# Uniform phonon-frequency errors: what if the error is not uniform?

If every harmonic frequency of a solid is wrong by the same small fraction $e$, its Helmholtz energy is wrong by $\delta F = e\,U_\text{vib}(T)$ to first order, with the zero-point energy included in $U_\text{vib}$. This page drops the words "the same". The first correction is a covariance between frequency error and mode energy. It is evaluated here for diamond at 300 K.

## Conventions

- The solid is harmonic, with mode frequencies $\omega_i > 0$. The static lattice energy and the volume are held fixed.
- A calculation returns $\omega_i(1+e_i)$ in place of $\omega_i$. A positive $e_i$ means a calculated frequency that is too high.
- $\delta F$ is the calculated minus the true Helmholtz energy.
- There are $n$ modes. Per mole of atoms $n = 3N_\text{A}$; in a one-mole crystal the three rigid translations change this count by a fraction $1/N_\text{A}$ and are left out.
- A bar is the plain average over modes: $\bar e = \frac1n\sum_i e_i$.

## Where uniformity enters

One mode contributes

$$f(\omega) = kT\ln\!\left[2\sinh\frac{\hbar\omega}{2kT}\right].$$

Its response to a fractional change of frequency is its mean energy:

$$\omega\frac{\partial f}{\partial\omega} = \frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT} = u(\omega).$$

Summing over modes gives, to first order in the errors,

$$\delta F = \sum_i e_i\,u_i, \qquad u_i = u(\omega_i).$$

No assumption about uniformity has been made so far. It enters in the next step: if all $e_i$ equal $e$, the factor $e$ comes out of the sum, and what remains is $\sum_i u_i = U_\text{vib}$.

## The first correction

Write $e_i = \bar e + d_i$, so that $\sum_i d_i = 0$. Then

$$\delta F = \bar e\,U_\text{vib} + \Delta, \qquad \Delta = \sum_i (e_i-\bar e)\,u_i .$$

The correction $\Delta$ is $n$ times the covariance of $e_i$ and $u_i$. It is of first order in the errors, like the main term. Three properties follow.

**Sign.** Expanding the double sum shows that

$$\Delta = \frac{1}{2n}\sum_{i,j}(e_i-e_j)(u_i-u_j).$$

With $z=\hbar\omega/2kT$, the mode energy is $u = kT\,z\coth z$, and

$$\frac{d}{dz}(z\coth z) = \frac{\tfrac12\sinh 2z - z}{\sinh^2 z} > 0 .$$

Stiffer modes therefore carry more energy. If the error $e_i$ rises with frequency, no term of the double sum is negative and $\Delta \ge 0$. If it falls with frequency, $\Delta \le 0$.

**Temperature limits.** For $T\to0$, $u_i\to\hbar\omega_i/2$ and

$$\Delta \to \tfrac12\sum_i (e_i-\bar e)\,\hbar\omega_i .$$

For $kT \gg \hbar\omega_i$, the expansion $z\coth z = 1 + z^2/3 + \dots$ gives $u_i = kT + (\hbar\omega_i)^2/(12kT)+\dots$. The common term $kT$ drops out because the $d_i$ sum to zero, and $\Delta$ falls as $1/T$. The classical limit $\delta F \to 3RT\,\bar e$ per mole of atoms thus survives a non-uniform error, provided that $e$ is read as the plain mode average. The zero-point limit has no such protection.

**Bound.** The Cauchy–Schwarz inequality gives

$$|\Delta| \le n\,\sigma_e\,\sigma_u ,$$

where $\sigma_e$ and $\sigma_u$ are the standard deviations of $e_i$ and $u_i$ over the modes. This holds for every pattern of errors with the given spread.

## A model for diamond

To put numbers in, two things are needed: a distribution of frequencies and a pattern of errors.

**Frequencies.** Take a Debye distribution with $\Theta =$ 2250 K (compiled value, M. Råsander 2015; temperature not stated). With $x = \omega/\omega_\text{D}$ and $\hbar\omega_\text{D} = k\Theta$, mode averages are

$$\langle q\rangle = \int_0^1 3x^2\,q(x)\,dx ,$$

so $\langle x\rangle = 3/4$ and the variance of $x$ is $3/5 - 9/16 = 3/80$.

**Errors.** Take a profile linear in frequency,

$$e(x) = \bar e + g\left(x-\tfrac34\right),$$

with assumed values $\bar e =$ 1 % and $g =$ 2 %. The error then runs from −0.50 % for the softest modes to 1.5 % at the cutoff. The results below belong to this model.

With $t = T/\Theta$ and the scaled mode energy $w(x) = u/(k\Theta) = \frac{x}{2}\coth\frac{x}{2t}$, the two parts per mole of atoms are

$$\bar e\,U_\text{vib} = 3R\Theta\,\bar e\,\langle w\rangle, \qquad \Delta = 3R\Theta\,g\,\left\langle \left(x-\tfrac34\right)w\right\rangle .$$

The limits of the correction are closed expressions. At low temperature $w\to x/2$, and the variance of $x$ gives

$$\Delta \to 3R\Theta g\cdot\frac12\cdot\frac{3}{80} = \frac{9}{160}\,R\Theta g .$$

At high temperature $w \to t + x^2/(12t)$. The covariance of $x$ and $x^2$ is $1/2 - 9/20 = 1/20$, so

$$\Delta \to \frac{R\Theta^2 g}{80\,T}.$$

## How large it is

At 300 K the model has $U_\text{vib} =$ 21.4 kJ/mol. The table sets the uniform term beside the correction, with two higher temperatures to show the trend.

| $T$ / K | $\bar e\,U_\text{vib}$ / (J/mol) | $\Delta$ / (J/mol) | $\Delta/(\bar e\,U_\text{vib})$ / % |
|---|---|---|---|
| 300 | 214 | 19.2 | 9.00 |
| 1000 | 309 | 9.67 | 3.13 |
| 2000 | 530 | 5.15 | 0.971 |

At 300 K the full first-order error is 233 J/mol, and the uniform formula with the mode-averaged error misses 19.2 J/mol of it. The correction is close to its zero-point limit of 21.0 J/mol.

The decrease down the table follows from the derivative

$$\frac{\partial\Delta}{\partial T} = \sum_i (e_i-\bar e)\,c_i, \qquad c_i = k\left(\frac{z_i}{\sinh z_i}\right)^2 ,$$

where $c_i$ is the heat capacity of a mode. It falls with frequency, because $\tanh z < z$ makes $z/\sinh z$ a decreasing function. For errors that rise with frequency, the double-sum argument then gives $\partial\Delta/\partial T \le 0$.

Temperature is varied in the plot of $\Delta$ for the model, with $\Theta =$ 2250 K and $g =$ 2 % held fixed. The correction leaves its zero-point limit and approaches the high-temperature form $R\Theta^2 g/(80\,T)$ from below. The two limiting lines cross at 500 K, where the full correction lies below both.

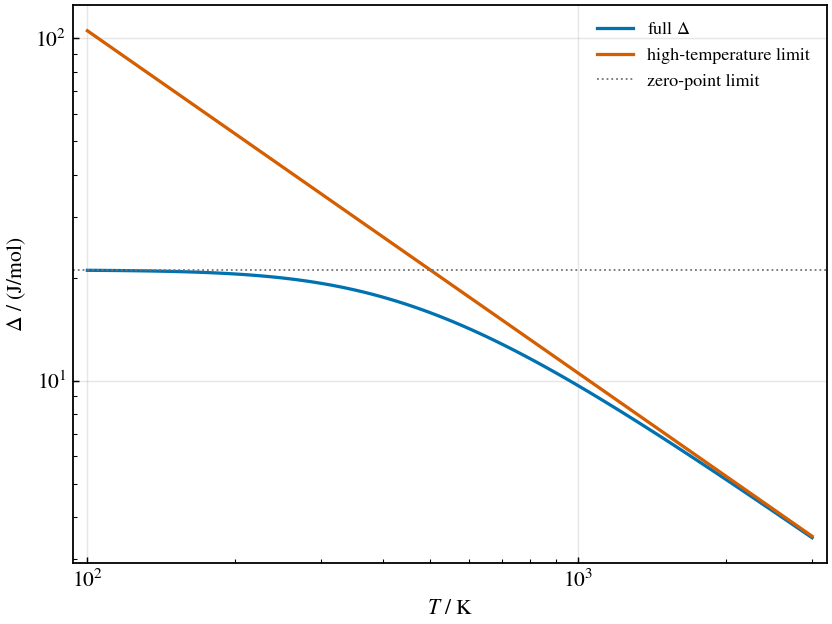

**Other error patterns.** The linear profile has $\sigma_e = g\sqrt{3/80} =$ 0.387 %. For any pattern with this spread, the bound at 300 K is 19.3 J/mol. The linear profile reaches 99.8 % of it. Changing the shape of the profile at fixed spread can therefore raise the correction by very little, though it can lower it or reverse its sign.

**Second order in the errors.** The expansion of $f$ also has a quadratic term. From $\omega^2\,\partial^2 f/\partial\omega^2 = -T c$ it is

$$\delta^{(2)}F = -\frac{T}{2}\sum_i e_i^2\,c_i .$$

In the model at 300 K this is −0.035 J/mol, less than a hundredth of $\Delta$ in magnitude. Here non-uniformity matters more than the truncation at first order.

## Reading the error from a single frequency

Suppose $e$ is taken from one frequency $x_r$ instead of the mode average. For the linear profile, the error left out by the uniform formula becomes

$$\delta F - e(x_r)\,U_\text{vib} = g\,(x^*-x_r)\,U_\text{vib}, \qquad x^* = \frac{\langle x\,w\rangle}{\langle w\rangle}.$$

It vanishes at $x_r = x^*$, the energy-weighted mean frequency. This point lies at $x^* = 4/5$ for $T\to0$ and at $3/4$ in the classical limit; at 300 K it is 0.795.

Now take the TO frequency of diamond, 1332 cm⁻¹ (compiled value, arXiv:cond-mat/0412643; temperature not stated). On the Debye scale it sits at

$$x_\text{TO} = \frac{hc\tilde\nu_\text{TO}}{k\Theta} ,$$

which is 0.852. This is above $x^*$, so an error read there gives too much weight to the stiff modes. The model profile has $e(x_\text{TO}) =$ 1.20 %, and the uniform formula then returns 257 J/mol. That is 24.3 J/mol too high, whereas the mode-averaged error gave a value 19.2 J/mol too low. The sign of the correction depends on where $e$ was read.

## What it does to an equilibrium constant

Consider deposition from methane,

$$\mathrm{CH_4(g) \rightarrow C(diamond) + 2\,H_2(g)} .$$

Let the gas functions be free of error. At fixed molar volume and pressure the $pV$ term of the solid is unchanged, so $\Delta G^\circ$ shifts by $\delta F$ and

$$\delta\ln K = -\frac{\delta F}{RT}.$$

At 300 K the uniform term gives −0.0857, and including $\Delta$ gives −0.0934. With these assumed errors, the calculated equilibrium constant is too small, and the non-uniform part makes it smaller still.

## Recipe

1. With mode-resolved errors available, use $\delta F = \sum_i e_i u_i$ directly.
2. With the mean and the spread alone, use $\bar e\,U_\text{vib}$ and attach the bound $n\,\sigma_e\sigma_u$ as the uncertainty from non-uniformity.
3. With one frequency alone, and an error linear in frequency, choose the frequency nearest to the energy-weighted mean $x^*$.